\section*{Valley folding and the Kekul\'e gap in honeycomb supercells}

\textbf{Lecturer:} Take a honeycomb lattice with one orbital per site, orthonormal orbitals, equal site energies set to zero, and an amplitude $-t$ with $t>0$ between nearest neighbours. The primitive vectors enclose the angle $\pi/3$:
\begin{equation}
\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).
\label{prim}
\end{equation}
A site of one sublattice has its three neighbours in the cells $0$, $-\mathbf a_1$ and $-\mathbf a_2$. With Bloch amplitudes that carry the phase $e^{i\mathbf k\cdot\mathbf R}$ in cell $\mathbf R$, the energies are
\begin{equation}
E=\pm t|f(\mathbf k)|,\qquad f(\mathbf k)=1+e^{-i\mathbf k\cdot\mathbf a_1}+e^{-i\mathbf k\cdot\mathbf a_2}.
\label{f}
\end{equation}

\textbf{Student:} Where are $K$ and $K'$? I don't want to read them off a picture.

\textbf{Lecturer:} They are the zeros of $f$. Two unit complex numbers must add up to $-1$. Their imaginary parts are opposite, so their real parts have equal magnitude; these sum to $-1$, so each is $-\tfrac12$. The phases are therefore $\pm2\pi/3$ with opposite signs. Modulo $2\pi$,
\begin{equation}
\mathbf K\cdot\mathbf a_1=\frac{2\pi}{3},\qquad \mathbf K\cdot\mathbf a_2=-\frac{2\pi}{3},\qquad \mathbf K'=-\mathbf K.
\label{K}
\end{equation}

\subsection*{When the valleys fold onto $\Gamma$}

\textbf{Lecturer:} Now choose integers $n,m$, not both zero, and let the supercell be spanned by $\mathbf A_1$ and its copy turned by $\pi/3$. That turn takes $\mathbf a_1$ to $\mathbf a_2$ and $\mathbf a_2$ to $\mathbf a_2-\mathbf a_1$, so
\begin{equation}
\mathbf A_1=n\mathbf a_1+m\mathbf a_2,\qquad
\mathbf A_2=-m\mathbf a_1+(n+m)\mathbf a_2.
\label{super}
\end{equation}
A wavevector folds onto $\Gamma$ when its phase is 1 for every supercell translation, which means that its products with $\mathbf A_1$ and $\mathbf A_2$ are both multiples of $2\pi$. For $\mathbf K$, equations (\ref{K}) and (\ref{super}) give
\begin{equation}
\mathbf K\cdot\mathbf A_1=\frac{2\pi}{3}(n-m),\qquad
\mathbf K\cdot\mathbf A_2=-\frac{2\pi}{3}(n-m)-2\pi m,
\label{fold}
\end{equation}
modulo $2\pi$. Both are multiples of $2\pi$ if and only if $n-m$ is divisible by 3. Since $\mathbf K'=-\mathbf K$, the same condition holds for $K'$.

\textbf{Student:} I have a note that says $n+m$ must be divisible by 3. One of the two must be wrong.

\textbf{Lecturer:} They can use different bases. If the second primitive vector is $\mathbf a_2'=\mathbf a_2-\mathbf a_1$, at $2\pi/3$ from $\mathbf a_1$, then $\mathbf K\cdot\mathbf a_2'=-4\pi/3$, which equals $2\pi/3$ modulo $2\pi$. The phase of $n\mathbf a_1+m\mathbf a_2'$ is then $2\pi(n+m)/3$, and your condition follows. With the basis (\ref{prim}) it is $n-m$.

\textbf{Student:} And if $n-m$ is not divisible by 3, could $K$ and $K'$ still fold onto each other at some other point?

\textbf{Lecturer:} That would need $2\mathbf K\cdot\mathbf A_1=4\pi(n-m)/3$ to be a multiple of $2\pi$, hence $2(n-m)$ divisible by 3. Because 2 and 3 share no factor, $n-m$ would again be divisible by 3. So in the remaining supercells the valleys stay at different wavevectors, and a perturbation with the supercell period cannot couple them.

\subsection*{The six-site cell}

\textbf{Lecturer:} Take $n=m=1$. The condition is met, and the cell has the area of $n^2+nm+m^2=3$ primitive cells. It holds six sites, which we choose as the corners of one hexagon centred at the origin:
\begin{equation}
\mathbf r_j=\frac{a}{\sqrt3}\left(\cos\left(\frac{\pi}{6}+\frac{\pi j}{3}\right),\ \sin\left(\frac{\pi}{6}+\frac{\pi j}{3}\right)\right),\qquad j=0,\dots,5.
\label{sites}
\end{equation}
Indices are counted modulo 6. The vectors $\mathbf L_j=3\mathbf r_j$ are supercell translations, with $\mathbf L_0=\mathbf A_1$ and $\mathbf L_1=\mathbf A_2$. Corner $j+3$ of the cell at $\mathbf L_j$ lies at $-\mathbf r_j+3\mathbf r_j=2\mathbf r_j$, one bond length beyond corner $j$. Each site thus has two neighbours in its own hexagon and one outside.

\textbf{Student:} So far you have redrawn the same lattice. Does folding open a gap?

\textbf{Lecturer:} No, since a larger cell relabels the states and leaves their energies alone. Let the bonds differ: amplitude $-t_0$ inside the hexagons and $-t_1$ between them, with $t_0,t_1>0$. For supercell wavevector $\mathbf k$ the eigenvalue equation is
\begin{equation}
E\psi_j=-t_0(\psi_{j-1}+\psi_{j+1})-t_1e^{i\mathbf k\cdot\mathbf L_j}\psi_{j+3}.
\label{tb}
\end{equation}
At $\Gamma$ the phases are 1, and the equation is unchanged by $j\to j+1$. Its solutions are therefore waves around the ring:
\begin{equation}
\psi_j^{(l)}=\frac{e^{i\pi lj/3}}{\sqrt6},\qquad
E_l=-2t_0\cos\frac{\pi l}{3}-(-1)^lt_1,\qquad l=0,\pm1,\pm2,3.
\label{ring}
\end{equation}
Written out,
\begin{equation}
\begin{array}{ll}
l=0: & E=-(2t_0+t_1),\\
l=\pm1\ (p): & E=t_1-t_0,\\
l=\pm2\ (d): & E=t_0-t_1,\\
l=3: & E=2t_0+t_1.
\end{array}
\label{levels}
\end{equation}
The labels $p$ and $d$ stand for $|l|=1$ and $|l|=2$. A half-turn about the hexagon centre sends $j$ to $j+3$ and multiplies the state by $(-1)^l$, so $p$ is odd and $d$ is even.

\textbf{Student:} Check it at $t_0=t_1=t$. The old bands must come back.

\textbf{Lecturer:} They do. At $\Gamma$ of the primitive lattice $|f|=3$, which gives $\pm3t$; at $K$ and at $K'$ there are two zeros each. That makes six levels, and (\ref{levels}) gives $\pm3t$ and four zeros.

\subsection*{Unfolding the four middle states}

\textbf{Student:} You call this a valley effect, but $p$ and $d$ are ring waves. What have they to do with $K$ and $K'$?

\textbf{Lecturer:} Compare phases on each sublattice. Put $\omega=e^{2\pi i/3}$. From (\ref{sites}),
\begin{equation}
\begin{array}{ll}
\mathbf r_2-\mathbf r_0=-\mathbf a_1, & \mathbf r_4-\mathbf r_0=-\mathbf a_2,\\
\mathbf r_3-\mathbf r_1=-\mathbf a_2, & \mathbf r_5-\mathbf r_1=\mathbf a_1-\mathbf a_2.
\end{array}
\end{equation}
With (\ref{K}), a wave at $K$ has relative phases $1,\omega^{-1},\omega^{-2}$ on sites $0,2,4$ and $1,\omega,\omega^2$ on sites $1,3,5$. At $K'$ the two patterns are exchanged. A ring wave gains $\omega^l$ from each site to the next one of the same sublattice. For $l=-1$ and $l=2$ the even sites therefore carry a $K$ wave and the odd sites a $K'$ wave; for $l=1$ and $l=-2$ it is the reverse. Each sublattice holds half the norm, so each of the four states unfolds with weight $\tfrac12$ at $K$ and $\tfrac12$ at $K'$.

\textbf{Student:} Then which coupling splits them?

\textbf{Lecturer:} The states $l=-1$ and $l=2$ agree on even sites and have opposite signs on odd sites, because $e^{2\pi ij/3}=(-1)^je^{-i\pi j/3}$. They are the two combinations of one $K$ wave and one $K'$ wave. Their energies are $\mp(t_0-t_1)$, so the coupling between the valleys has magnitude $|t_0-t_1|$. The pair $l=1,-2$ behaves in the same way.

\subsection*{Is the gap really at $\Gamma$?}

\textbf{Student:} You have a splitting of $2|t_0-t_1|$ at one point. The bands could come closer elsewhere, and then your gap would be wrong.

\textbf{Lecturer:} So we need a bound for every $\mathbf k$. Order the even sites as $0,2,4$ and their outside partners as $3,5,1$. Equation (\ref{tb}) links even sites to odd ones through $-Q$, where
\begin{equation}
Q=t_0(J-1)+t_1D,\qquad D=\mathrm{diag}(e^{i\theta_1},e^{i\theta_2},e^{i\theta_3}).
\label{Q}
\end{equation}
Here $J$ is the three-by-three matrix of ones, 1 is the unit matrix, and $\theta_1,\theta_2,\theta_3$ are the products of $\mathbf k$ with $\mathbf L_0,\mathbf L_2,\mathbf L_4$. These vectors sum to zero, so $\theta_1+\theta_2+\theta_3=0$. The odd sites are linked back through $-Q^\dagger$, hence $E^2$ is an eigenvalue of $QQ^\dagger$ and the energies are $\pm\sigma$, with $\sigma$ the singular values of $Q$. The task is to bound the smallest $\sigma$ from below.

\textbf{Student:} Start with strong hexagons, $t_0\ge t_1$.

\textbf{Lecturer:} The eigenvalues of $J-1$ are $2,-1,-1$, so it shortens no vector, and $D$ preserves lengths. For a unit vector $v$ the triangle inequality gives
\begin{equation}
\|Qv\|\ge t_0\|(J-1)v\|-t_1\|Dv\|\ge t_0-t_1.
\label{case1}
\end{equation}

\textbf{Student:} For $t_1>t_0$ the same trick fails. $J-1$ can stretch a vector by 2, and you get $t_1-2t_0$, which is too weak.

\textbf{Lecturer:} Right, so we use the phases. Let $U=\mathrm{diag}(e^{-i\theta_1/2},e^{-i\theta_2/2},e^{-i\theta_3/2})$. It is unitary, so $M=UQU$ has the singular values of $Q$. Its diagonal entries are $t_1$. Its entry in row $r$ and column $s\ne r$ is
\begin{equation}
M_{rs}=t_0e^{-i(\theta_r+\theta_s)/2}=t_0e^{i\theta_q/2},
\end{equation}
with $q$ the third index, because the angles sum to zero. $M$ is symmetric, so its real and imaginary parts are real symmetric matrices, and the real part of $v^\dagger Mv$ comes from the former alone. Write that part as $t_1+t_0C$, where $C$ has zeros on the diagonal and $C_{rs}=\cos(\theta_q/2)$ elsewhere. For a unit vector $v$,
\begin{equation}
\|Mv\|\ge|v^\dagger Mv|\ge v^\dagger(t_1+t_0C)v.
\label{real}
\end{equation}

\textbf{Student:} You still need a floor for $C$.

\textbf{Lecturer:} Take three unit vectors $\mathbf u_s$ in a plane, at the angles $0$, $\theta_3/2$ and $-\theta_2/2$. Their mutual angles are $\theta_3/2$, $\theta_2/2$ and $(\theta_2+\theta_3)/2=-\theta_1/2$, so their scalar products are the entries of $1+C$. Therefore
\begin{equation}
v^\dagger(1+C)v=\left\|\sum_s v_s\mathbf u_s\right\|^2\ge0,
\label{gram}
\end{equation}
and $v^\dagger Cv\ge-1$. Inserted in (\ref{real}), this gives $\|Mv\|\ge t_1-t_0$.

\textbf{Student:} So $\sigma\ge|t_0-t_1|$ in both cases, and (\ref{levels}) reaches that value at $\Gamma$.

\textbf{Lecturer:} Hence the gap between the three lower and the three upper bands is
\begin{equation}
E_g=2|t_0-t_1|.
\label{gap}
\end{equation}
For $t_0>t_1$ the $p$ pair lies below the gap and the $d$ pair above it. For $t_1>t_0$ the order is inverted, and at $t_0=t_1$ the gap closes.

Energies $E$ of the highest lower band and the lowest upper band are plotted against $kL/2\pi$, with $L=|\mathbf A_1|$, for the assumed amplitudes $t_0=2.6$~eV and $t_1=2.8$~eV, and for equal bonds with the same $t_0$. To the right of $\Gamma$ the wavevector runs along $\mathbf A_1$ to a corner of the supercell's Brillouin zone, to the left perpendicular to $\mathbf A_1$ to the middle of an edge. On both lines the bands come closest at $\Gamma$, where the unequal bonds leave a gap of 0.400~eV and the equal bonds leave none.

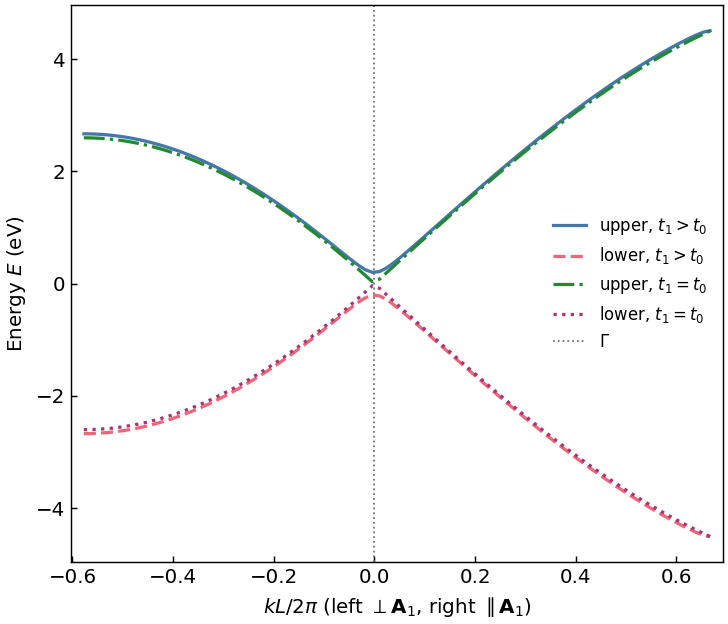

\textbf{Student:} Is the inversion more than a change of names?

\textbf{Lecturer:} Yes. Below the gap at $\Gamma$ there are two states odd under the half-turn for $t_0>t_1$, and none for $t_1>t_0$. While the half-turn symmetry holds and the gap stays open, this integer cannot change under a continuous change of the Hamiltonian.

\subsection*{A C$_6$CaC$_6$ bilayer}

\textbf{Student:} Now use it on C$_6$CaC$_6$. There are two layers, and your derivation has one.

\textbf{Lecturer:} Take a model of that bilayer. Two identical honeycomb sheets face each other atom on atom, with one calcium per six-site cell midway between two facing hexagon centres. These hexagons have $t_0$, the bonds between them $t_1$. Calcium orbitals are left out, and facing carbon sites are coupled by $-g$ with $g>0$. The sums and differences of the two layers' amplitudes then decouple, and a single-layer energy $E$ becomes
\begin{equation}
E_{\rm even}=E-g,\qquad E_{\rm odd}=E+g.
\label{bilayer}
\end{equation}
Each mirror class keeps the gap (\ref{gap}), shifted as a whole. The highest lower band ends at $-|t_0-t_1|+g$ and the lowest upper band starts at $|t_0-t_1|-g$. For $g<|t_0-t_1|$ the common gap is
\begin{equation}
E_{\rm common}=2(|t_0-t_1|-g).
\label{common}
\end{equation}

\textbf{Student:} Then give me numbers.

\textbf{Lecturer:} Let the assumed parameters be $t_0=2.6$~eV, $t_1=2.8$~eV and $g=0.05$~eV. Equation (\ref{gap}) gives a gap of 0.400~eV in each mirror class, and (\ref{common}) a common gap of 0.300~eV. Since $t_1>t_0$, the order is inverted: the $p$ pairs lie at 0.150~eV (even) and 0.250~eV (odd), the $d$ pairs at −0.250~eV (even) and −0.150~eV (odd).

\textbf{Student:} So the model is an insulator?

\textbf{Lecturer:} That depends on the filling. The six lower bands hold twelve electrons per cell, with spin, which is one per carbon site. If calcium adds further electrons to the sheets, these must enter the upper bands, and at zero temperature the common gap of 0.300~eV lies below the Fermi level.